# When does more field give less current? The Ridley–Watkins–Hilsum criterion

**Goal.** Electrons share two sets of conduction-band valleys, and a rising field moves them from one set to the other. You will derive the condition under which the current density falls as the field rises. At each "Predict" line, cover what follows and write down your answer first.

## 1. Premises and conventions

- The semiconductor is n-type and homogeneous. Its electrons occupy lower valleys (density $n_1>0$) and upper valleys (density $n_2\ge 0$).
- The total density $n=n_1+n_2$ is fixed.
- The state is steady, so $n_1$ and $n_2$ are functions of the field alone. They are taken as differentiable.
- $E>0$ is the magnitude of the field, $e>0$ is the elementary charge, and $j$ is the magnitude of the current density.
- The mobility is the ratio $\mu_i=v_i/E$ of drift velocity to field, not the slope $dv_i/dE$. Both mobilities follow the same power law, $\mu_i=c_iE^p$, with constants $c_i>0$.

The current density is the sum of the two contributions:

$$j=e\,(n_1\mu_1+n_2\mu_2)\,E .$$

The ratio of the populations is written $f=n_2/n_1$.

## 2. Differentiate the current

**Predict.** Three kinds of factor in $j$ depend on $E$. Which are they, and how many terms will the product rule give?

The factors are the explicit $E$, the two densities and the two mobilities. Counting each valley separately in the last two groups, the product rule gives

$$\frac{dj}{dE}=e(n_1\mu_1+n_2\mu_2)+eE\left(\mu_1\frac{dn_1}{dE}+\mu_2\frac{dn_2}{dE}\right)+eE\left(n_1\frac{d\mu_1}{dE}+n_2\frac{d\mu_2}{dE}\right).$$

Two premises simplify this expression.

**Conservation of electrons.** Since $n_1+n_2$ is fixed, $dn_2/dE=-dn_1/dE$. The middle term becomes

$$eE(\mu_1-\mu_2)\frac{dn_1}{dE}.$$

**The common power law.** From $\mu_i=c_iE^p$ follows $E\,d\mu_i/dE=p\,\mu_i$. The last term becomes

$$e\,p\,(n_1\mu_1+n_2\mu_2).$$

It has the same form as the first term, and the two combine:

$$\frac{dj}{dE}=e(1+p)(n_1\mu_1+n_2\mu_2)+eE(\mu_1-\mu_2)\frac{dn_1}{dE}.$$

## 3. Extract the criterion

**Predict.** By which positive quantity can you divide to leave a dimensionless inequality?

Divide by $e(n_1\mu_1+n_2\mu_2)=j/E$. This quantity is positive, so the division preserves the sign of $dj/dE$. With $n_1\mu_1+n_2\mu_2=n_1(\mu_1+f\mu_2)$, the result is

$$\frac{E}{j}\frac{dj}{dE}=1+p-\frac{\mu_1-\mu_2}{\mu_1+f\mu_2}\left(-\frac{E}{n_1}\frac{dn_1}{dE}\right).$$

The left side is negative exactly when $dj/dE$ is negative. Therefore

$$\boxed{\frac{dj}{dE}<0\iff\frac{\mu_1-\mu_2}{\mu_1+f\mu_2}\left(-\frac{E}{n_1}\frac{dn_1}{dE}\right)-p>1 .}$$

This is the Ridley–Watkins–Hilsum criterion. The first factor measures the mobility lost on transfer. The second is the percentage decrease of $n_1$ per percent increase of $E$, in the limit of small changes.

**Predict.** Let $\mu_1>\mu_2$ and $p>-1$. Can the criterion hold if the lower valleys gain electrons as the field rises?

No. The product in the criterion must exceed $1+p$, which is positive. Its first factor is positive, so its second factor must be positive too, which means $dn_1/dE<0$. If instead $\mu_1=\mu_2$, the product vanishes, and transfer has no effect on the current.

## 4. Rewrite the transfer rate in terms of $f$

From $n=n_1(1+f)$ follows $n_1=n/(1+f)$. With $n$ fixed, taking the logarithm and differentiating gives

$$-\frac{E}{n_1}\frac{dn_1}{dE}=\frac{E}{1+f}\frac{df}{dE}.$$

Now add a premise about the transfer:

$$f=\left(\frac{E}{E_0}\right)^k,\qquad k>0,\quad E_0>0 .$$

At $E=E_0$ the two populations are equal. Since $E\,df/dE=kf$,

$$-\frac{E}{n_1}\frac{dn_1}{dE}=\frac{kf}{1+f}.$$

**Predict.** What are the limits of this quantity at low and at high field?

It tends to $0$ as $f\to0$ and to $k$ as $f\to\infty$. It increases with $f$ and remains below $k$ at every finite field.

## 5. The simplest case: immobile upper-valley electrons

Set $p=0$ and let $\mu_2\to0$ at fixed field. The mobility factor tends to $1$, and the criterion becomes

$$\frac{kf}{1+f}>1\iff (k-1)f>1 .$$

**Predict.** For which $k$ does this inequality have a solution?

If $k\le1$, the left side of $(k-1)f>1$ is zero or negative, and there is no solution. If $k>1$, the solutions are $f>1/(k-1)$. So negative differential conductivity requires $k>1$, and it begins at the field where $f=1/(k-1)$:

$$\boxed{E_{\text{peak}}=E_0\,(k-1)^{-1/k}} .$$

To confirm that this is a maximum of the velocity, define the mean drift velocity $v=j/(en)$. In the present limit,

$$v=\frac{\mu_1E}{1+f},\qquad \frac{dv}{dE}=\mu_1\frac{1-(k-1)f}{(1+f)^2}.$$

For $k>1$ the slope is positive below $E_{\text{peak}}$ and negative above it. The velocity therefore has its maximum there.

**Predict.** What fraction of the electrons is in the upper valleys at the peak?

The fraction is $n_2/n=f/(1+f)$. Inserting $f=1/(k-1)$ gives $1/k$. The remaining fraction $(k-1)/k$ carries the current, so

$$v_{\text{peak}}=\mu_1E_{\text{peak}}\,\frac{k-1}{k}.$$

The borderline case $k=1$ has $dv/dE=\mu_1/(1+f)^2>0$. Its velocity rises towards the limit $\mu_1E_0$ without a maximum at any finite field.

## 6. Mobile upper-valley electrons

Now let the upper valleys conduct. Define $b=\mu_2/\mu_1$ with $0<b<1$. The common power law makes $b$ independent of the field. Take $p>-1$ and keep the power law for $f$. The criterion reads

$$\frac{1-b}{1+bf}\,\frac{kf}{1+f}>1+p .$$

**Predict.** Will a finite $b$ raise or lower the smallest useful $k$?

Multiply by the positive quantity $(1+bf)(1+f)/f$:

$$(1-b)k>(1+p)\left(\frac1f+bf+1+b\right).$$

The left side is constant, so look for the smallest value of the bracket on the right. Completing the square gives

$$\frac1f+bf+1+b=(1+\sqrt b)^2+\left(\frac1{\sqrt f}-\sqrt{bf}\right)^2 .$$

The last square vanishes at $f=1/\sqrt b$. Some field therefore satisfies the criterion if and only if $(1-b)k>(1+p)(1+\sqrt b)^2$. Since $1-b=(1-\sqrt b)(1+\sqrt b)$, this is

$$\boxed{k>(1+p)\,\frac{1+\sqrt b}{1-\sqrt b}} .$$

A larger $b$ increases the numerator and decreases the denominator, so it raises the required $k$. For $p=0$ and $b\to0$ the condition returns to $k>1$.

**Predict.** With $b>0$, does the negative slope persist to arbitrarily high field?

It does not: the term $bf$ grows without limit and finally breaks the inequality. To find the edges, divide by $1+p$, multiply by $f$ and collect terms:

$$bf^2-Bf+1<0,\qquad B=\frac{(1-b)k}{1+p}-(1+b).$$

When the condition on $k$ holds, $B>2\sqrt b$, so the quadratic has two positive roots:

$$f_\pm=\frac{B\pm\sqrt{B^2-4b}}{2b}.$$

The differential conductivity is negative for $f_-<f<f_+$. Since $f$ increases with $E$, the corresponding fields are

$$E_{\text{th}}=E_0f_-^{1/k},\qquad E_{\text{rec}}=E_0f_+^{1/k}.$$

The velocity has a local maximum at the threshold field $E_{\text{th}}$ and a local minimum at the recovery field $E_{\text{rec}}$.

## 7. What a negative slope does to a small field disturbance

The homogeneous state can now be tested for stability. Let the field point along $-x$, so that electrons drift along $+x$, and allow $E$ and the total electron density $N$ to vary with $x$ and time $t$. The fixed positive background has density $n$. Four further premises apply:

- diffusion is omitted;
- the valley fractions follow the local field instantly, so $v$ depends on $E$ alone;
- the permittivity $\varepsilon$ is constant;
- the total current density, including displacement current, is held constant.

**Predict.** Which two laws connect $N$ and $E$?

They are Gauss's law and the conservation of charge:

$$\varepsilon\frac{\partial E}{\partial x}=e(N-n),\qquad \frac{\partial N}{\partial t}=-\frac{\partial (Nv)}{\partial x}.$$

The sign in Gauss's law follows from the field component along $x$ being $-E$. Differentiating Gauss's law with respect to time and inserting the second law shows that $\varepsilon\,\partial E/\partial t+eNv$ does not depend on $x$. It is the total current density, here held at its value in the homogeneous state, $env(E_s)$.

Write $E=E_s+u$ with small $u$. Gauss's law gives $N=n+(\varepsilon/e)\,\partial u/\partial x$. To first order in $u$,

$$\varepsilon\frac{\partial u}{\partial t}+\varepsilon v(E_s)\frac{\partial u}{\partial x}+\sigma_d u=0,\qquad \sigma_d=en\left.\frac{dv}{dE}\right|_{E_s}.$$

At fixed $n$, $j=env$, so $\sigma_d$ is the $dj/dE$ of the criterion. For an initial disturbance $g(x)$ the solution is

$$u(x,t)=g\bigl(x-v(E_s)t\bigr)\,e^{-\sigma_dt/\varepsilon}.$$

The disturbance drifts with the electrons. It decays if $\sigma_d>0$ and grows if $\sigma_d<0$. In the second case its amplitude increases by the factor $\exp(1)$ in the time

$$\tau=\frac{\varepsilon}{|\sigma_d|}.$$

## 8. Numerical illustration: a model of n-type CdTe

Consider a two-valley model of n-type CdTe at 300 K with a prescribed threshold field of 13 kV/cm. Its assumed parameters are:

| Assumed parameter | Value |
|---|---|
| transfer exponent $k$ | 4 |
| mobility ratio $b$ | 0.1 |
| mobility exponent $p$ | 0 |
| lower-valley mobility $\mu_1$ | 1000 cm²/(V s) |
| electron density $n$ | 10¹⁵ cm⁻³ |

The static dielectric constant of zinc-blende CdTe is 10.2 at 300 K (compiled value, Rakita 2019). It fixes $\varepsilon$.

**Predict.** Is the transfer steep enough for a negative slope?

The smallest allowed exponent is $(1+\sqrt b)/(1-\sqrt b)=$ 1.92. The assumed $k$ exceeds it, so a range of negative slope exists.

**Edges of the range.** The quadratic has $B=$ 2.50, and its roots are $f_-=$ 0.407 and $f_+=$ 24.6. The prescribed threshold then determines the field of equal populations:

$$E_0=E_{\text{th}}f_-^{-1/k}.$$

This gives $E_0=$ 16.3 kV/cm. The recovery field is 36.3 kV/cm. At threshold the mean drift velocity is

$$v(E_{\text{th}})=\mu_1E_{\text{th}}\frac{1+bf_-}{1+f_-},$$

which equals 9.62 × 10⁶ cm/s. If $\mu_2\to0$ at the same $E_0$ and $k$, the formula of Section 5 puts the peak at 12.4 kV/cm, below the threshold of the model with mobile upper-valley electrons.

The plot below shows the mean drift velocity against the field for $b=$ 0.1 and for $\mu_2\to0$, both with $k=$ 4, $p=0$, $\mu_1=$ 1000 cm²/(V s) and $E_0=$ 16.3 kV/cm. With mobile upper-valley electrons the velocity falls only between $E_{\text{th}}$ and $E_{\text{rec}}$ and then rises again. In the limit $\mu_2\to0$ it keeps falling beyond its peak.

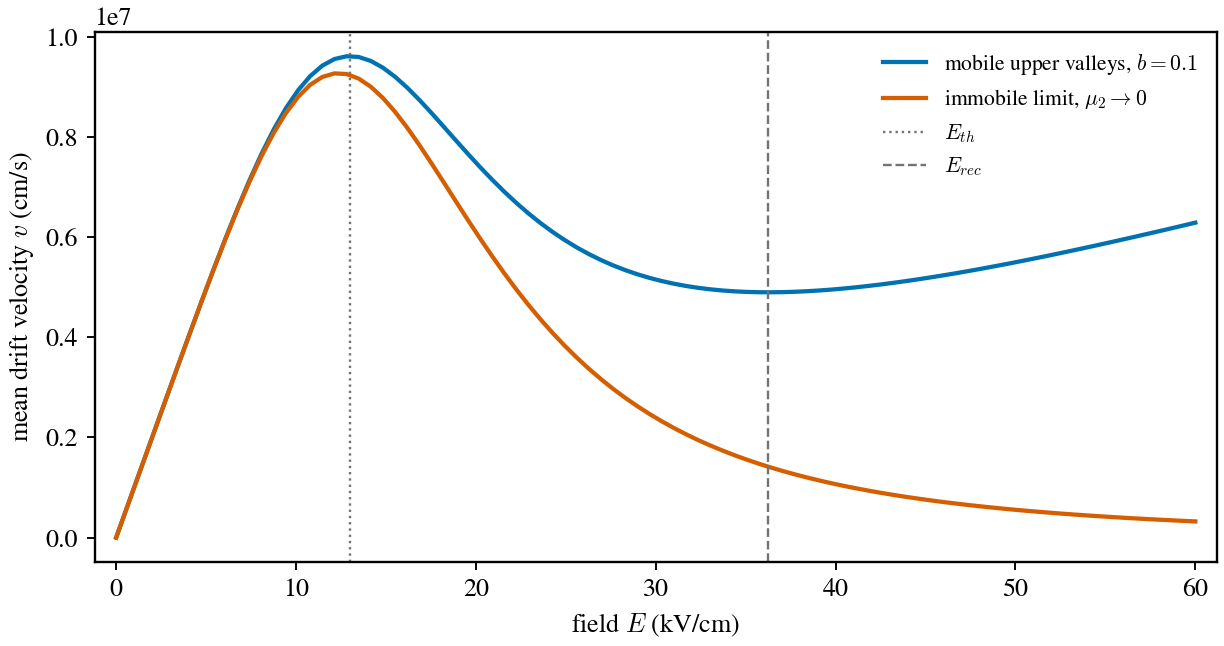

**A bias inside the range.** Apply 20 kV/cm. The population ratio is $f=(E/E_0)^k=$ 2.28. The left side of the criterion, with $p=0$, is

$$X=\frac{1-b}{1+bf}\,\frac{kf}{1+f}.$$

Its value is 2.04. It exceeds $1$, so the slope is negative. From Section 3, with $j=env$,

$$\frac{dv}{dE}=\mu_1\frac{1+bf}{1+f}(1-X),$$

which equals −389 cm²/(V s). Multiplication by $en$ gives $\sigma_d=$ −0.0623 A/(V cm). Under the premises of Section 7, a small field disturbance in this model grows by the factor $\exp(1)$ in $\tau=$ 14.5 ps.